Peak temperature of a Foster network under a repeated pulse

A train of equal heating pulses drives a thermal network towards a repeating cycle. The highest temperature of that cycle follows in closed form from the resistances and time constants of the network. The derivation solves one cell over one period, finds the state that repeats, and adds the cells.

1. Premises and conventions

The thermal path from the hot spot to a base of fixed temperature is described by a Foster network: N cells in series, each a thermal resistance Rᵢ in parallel with a heat capacity Cᵢ. The premises are as follows.

• All Rᵢ and Cᵢ are positive and depend neither on temperature nor on time. The time constant of a cell is τᵢ = RᵢCᵢ.
• The whole dissipated power p(t) enters every cell.
• The rise θ of the hot spot above the base is the sum of the rises across the cells, θ = θ₁ + θ₂ + … + θ_N.
• The power is rectangular. It equals P for a time tₚ, then zero for the rest of the period T, with 0 < tₚ < T. The pattern repeats without change.

P is the power during the pulse, not its average over the period. The duty ratio is D = tₚ/T, so the average power is DP. The symbol T denotes the period, and temperatures above the base are written θ. A sum Σ runs over all cells unless another index is given.

In each cell, the incoming power either charges the heat capacity or flows through the resistance:

Cᵢ dθᵢ/dt + θᵢ/Rᵢ = p(t).

Multiplication by Rᵢ gives

τᵢ dθᵢ/dt + θᵢ = Rᵢ p(t).   (1)

Each equation contains one unknown, so the cells can be solved separately.

2. One cell during one period

Let t = 0 be the start of a pulse and let bᵢ be the rise of cell i at that moment. During the pulse p = P. Multiply (1) by exp(t/τᵢ)/τᵢ. The left side becomes the derivative of a product:

d/dt [θᵢ exp(t/τᵢ)] = (P Rᵢ/τᵢ) exp(t/τᵢ).

Integration from 0 to t gives

θᵢ(t) exp(t/τᵢ) − bᵢ = P Rᵢ [exp(t/τᵢ) − 1],

and division by exp(t/τᵢ) gives

θᵢ(t) = P Rᵢ [1 − exp(−t/τᵢ)] + bᵢ exp(−t/τᵢ),   0 ≤ t ≤ tₚ.   (2)

The first term is the heating due to the present pulse. The second is what remains of the earlier heating.

Let mᵢ be the rise at the end of the pulse. Between pulses p = 0, and the same integration without the source term gives

θᵢ(t) = mᵢ exp[−(t − tₚ)/τᵢ],   tₚ ≤ t ≤ T.   (3)

The temperature across a heat capacity is continuous under finite power, so the end value of (2) is the starting value of (3), and the end value of (3) is the starting value of the next pulse.

3. From one pulse to the next

Number the pulses n = 1, 2, 3, … and write mᵢ(n) for the rise of cell i at the end of pulse n. By (3), the next pulse starts from

mᵢ(n) exp[−(T − tₚ)/τᵢ].

Insert this as bᵢ in (2) and set t = tₚ. The two decay factors combine, because (T − tₚ) + tₚ = T:

mᵢ(n+1) = P Rᵢ [1 − exp(−tₚ/τᵢ)] + exp(−T/τᵢ) mᵢ(n).   (4)

In words, the new pulse-end rise is the rise of a single pulse from a cold start, plus the previous pulse-end rise after it has decayed for one full period.

A settled cycle requires mᵢ(n+1) = mᵢ(n) = mᵢ. Equation (4) then reads

mᵢ [1 − exp(−T/τᵢ)] = P Rᵢ [1 − exp(−tₚ/τᵢ)].

The bracket on the left is positive, so there is one solution:

mᵢ = P Rᵢ fᵢ,   fᵢ = [1 − exp(−tₚ/τᵢ)]/[1 − exp(−T/τᵢ)].   (5)

To show that the network reaches this cycle, subtract the settled form of (4) from (4):

mᵢ(n+1) − mᵢ = exp(−T/τᵢ) [mᵢ(n) − mᵢ].

The deviation is multiplied by the same factor, smaller than 1, in every period. It therefore tends to zero from any initial temperature.

4. Why the pulse-end values may be added

The maximum of a sum equals the sum of the maxima if all terms reach their maxima at the same time. That condition has to be shown for the cells.

Since tₚ < T, the numerator of fᵢ is smaller than its denominator. Hence 0 < fᵢ < 1 and 0 < mᵢ < P Rᵢ. The rise at the start of a settled pulse, bᵢ = mᵢ exp[−(T − tₚ)/τᵢ], is smaller still.

During the pulse, (1) gives dθᵢ/dt = (P Rᵢ − θᵢ)/τᵢ. By (2), the rise starts below P Rᵢ and stays below it, so the derivative is positive. Between pulses, dθᵢ/dt = −θᵢ/τᵢ is negative. Every cell, fast or slow, thus reaches its maximum at the end of the pulse, and so does their sum:

θ_peak = P Σ Rᵢ [1 − exp(−tₚ/τᵢ)]/[1 − exp(−T/τᵢ)].   (6)

This is the settled peak rise. The peak temperature is the base temperature plus θ_peak.

By the same argument, the lowest rise occurs at the start of the pulse:

θ_min = Σ mᵢ exp[−(T − tₚ)/τᵢ].   (7)

5. The same result from the thermal impedance

The thermal impedance Z(t) is the rise per unit power at a time t after a constant power is switched on from a cold start. Setting bᵢ = 0 in (2) and adding the cells gives

Z(t) = Σ Rᵢ [1 − exp(−t/τᵢ)].   (8)

Equation (1) is linear, so the responses to separate pulses add. A pulse is a step of +P followed, after tₚ, by a step of −P. Look at the network at the end of a pulse. The pulse that ended k periods earlier began at a time kT + tₚ before this moment and ended at a time kT before it. It contributes P[Z(kT + tₚ) − Z(kT)]. Summing over the entire past gives

θ_peak = P Σₖ [Z(kT + tₚ) − Z(kT)],   k = 0, 1, 2, …

For one cell, (8) turns the bracket into

Rᵢ [1 − exp(−tₚ/τᵢ)] exp(−kT/τᵢ).

The last factor is the k-th term of a geometric series with ratio exp(−T/τᵢ) < 1. Its sum is 1/[1 − exp(−T/τᵢ)], which reproduces (6). The denominator in (6) is therefore the accumulated effect of all earlier pulses.

6. How the factor depends on the time constant

Put x = T/τᵢ. The factor of a cell is then

f = [1 − exp(−Dx)]/[1 − exp(−x)].

Two limits follow. For a very fast cell, x → ∞ and f → 1: the cell reaches its full rise P Rᵢ within the pulse. For a very slow cell, x → 0. Numerator and denominator approach Dx and x, so f → D: the cell responds to the average power.

Between these limits f increases with x. The exponential function is strictly convex, and Dx lies between 0 and x, so

exp(Dx) < D exp(x) + (1 − D).

Subtracting 1 on both sides gives

exp(Dx) − 1 < D [exp(x) − 1].   (9)

The logarithmic derivative of f is

d(ln f)/dx = D/[exp(Dx) − 1] − 1/[exp(x) − 1],

which is positive by (9). Hence D < f < 1 for every cell. A design consequence follows: at fixed P and fixed D, a shorter period lowers x in every cell and therefore lowers the peak. In the limit of a very short period, the peak tends to DP Σ Rᵢ.

This limiting value is also the time-averaged rise for any period. Integrate (1) over one settled period. The derivative term gives τᵢ[θᵢ(T) − θᵢ(0)] = 0, and the right side gives Rᵢ P tₚ. Division by T leaves the average DP Rᵢ for each cell. The period thus changes the excursion about the mean, but not the mean.

7. Bounds for a quick check

Equation (6) needs every Rᵢ and τᵢ. Two bounds need less: the total resistance R_tot = Σ Rᵢ and the one value Z(tₚ).

Lower bound. The denominator in (6) is smaller than 1, so θ_peak > P Z(tₚ). From f > D it also follows that θ_peak > DP R_tot. The larger of the two values is the sharper bound.

Upper bound. Subtract the single-pulse part from f:

f − [1 − exp(−Dx)] = [1 − exp(−Dx)] exp(−x)/[1 − exp(−x)] = [1 − exp(−Dx)]/[exp(x) − 1].

By (9), 1/[exp(x) − 1] is smaller than D/[exp(Dx) − 1]. Since [1 − exp(−Dx)]/[exp(Dx) − 1] = exp(−Dx), the difference is smaller than D exp(−Dx). Therefore

f < 1 − exp(−Dx) + D exp(−Dx) = D + (1 − D)[1 − exp(−Dx)].

Multiply by P Rᵢ and add the cells, using Dx = tₚ/τᵢ:

θ_peak < P [D R_tot + (1 − D) Z(tₚ)].   (10)

The right side has a direct reading. It is the steady rise due to the average power DP, plus the rise due to one pulse of the excess power (1 − D)P. This estimate lies above the peak for every Foster network that meets the premises.

8. How many pulses until the peak has settled

Suppose that the network is at base temperature before the first pulse. Then mᵢ(1) = P Rᵢ[1 − exp(−tₚ/τᵢ)], which by (5) equals mᵢ[1 − exp(−T/τᵢ)]. The initial deviation is therefore −mᵢ exp(−T/τᵢ). Each further period multiplies it by exp(−T/τᵢ), so

mᵢ(n) = mᵢ [1 − exp(−nT/τᵢ)].   (11)

The peak of pulse n falls short of the settled peak by Σ mᵢ exp(−nT/τᵢ). Let τ_max be the largest time constant. Replacing each τᵢ by τ_max cannot reduce this sum, so the shortfall is at most θ_peak exp(−nT/τ_max). A relative shortfall of at most δ is guaranteed if

n ≥ (τ_max/T) ln(1/δ).   (12)

The slowest cell sets this count, even if its share of the peak is small.

9. Numerical illustration: a pulsed GaN amplifier

Consider a model of a GaN power amplifier in a weather radar. The pulse lasts tₚ = 100 µs and the period is T = 1 ms, so D = 0.100. The heat dissipated during the pulse is assumed to be P = 50 W, and the base is assumed to stay at 350 K. The network has four cells with these assumed values:

Cell 1: R₁ = 0.5 K/W, τ₁ = 20 µs
Cell 2: R₂ = 0.6 K/W, τ₂ = 200 µs
Cell 3: R₃ = 0.5 K/W, τ₃ = 3 ms
Cell 4: R₄ = 0.4 K/W, τ₄ = 50 ms

All temperatures below are results of this model. Equation (5) gives the factor and the pulse-end rise of each cell:

Cell 1: f₁ = 0.993, m₁ = 24.8 K
Cell 2: f₂ = 0.396, m₂ = 11.9 K
Cell 3: f₃ = 0.116, m₃ = 2.89 K
Cell 4: f₄ = 0.101, m₄ = 2.02 K

The factors fall from cell to cell as the time constant grows, as section 6 requires. Their weighted sum (6) is the settled peak rise:

θ_peak = 41.6 K.

The peak temperature is 391.6 K. Just before each pulse, (7) gives a rise of 4.26 K, so the hot spot swings by 37.4 K in every period. The time-averaged rise is DP R_tot = 10 K. A calculation from average power alone would thus miss 31.6 K of the peak.

The bounds of section 7 enclose the result. A single pulse from a cold start gives P Z(tₚ) = 37.5 K, which lies below θ_peak. The estimate (10) gives 43.7 K, which lies above it.

The settled peak rise grows with the period and stays between its lower and upper bounds throughout. The plot shows the peak and these bounds against T for the four cells, with P = 50 W and D = 0.100 held fixed, so that the pulse lengthens in proportion to the period. For short periods the peak approaches the average rise, and for long periods it approaches the rise of a single pulse.

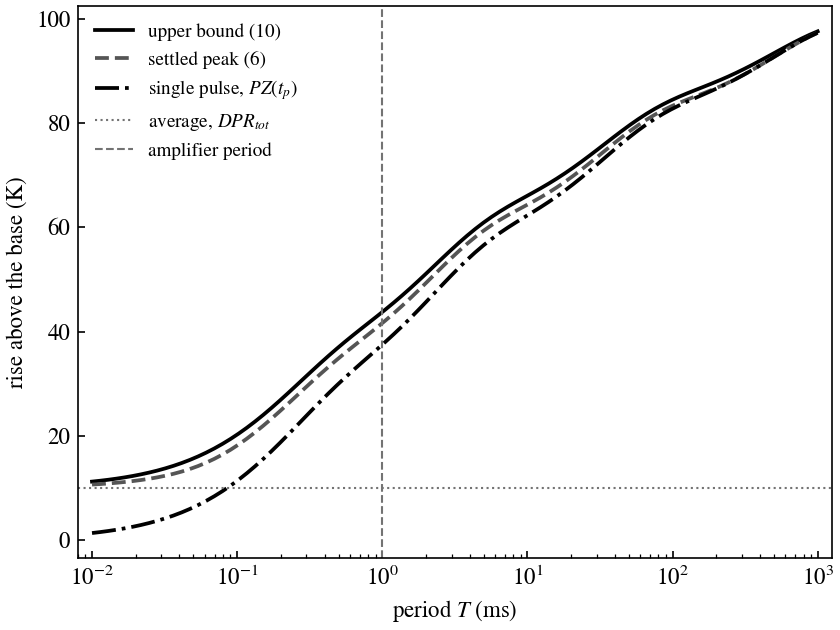

For a relative shortfall of at most δ = 0.01, condition (12) asks for n = 231 pulses, or 231 ms of operation from a cold start. At that pulse, (11) gives a remaining shortfall of 0.0199 K. With these inputs, the settled hot spot reaches 41.6 K above the base at the end of every pulse.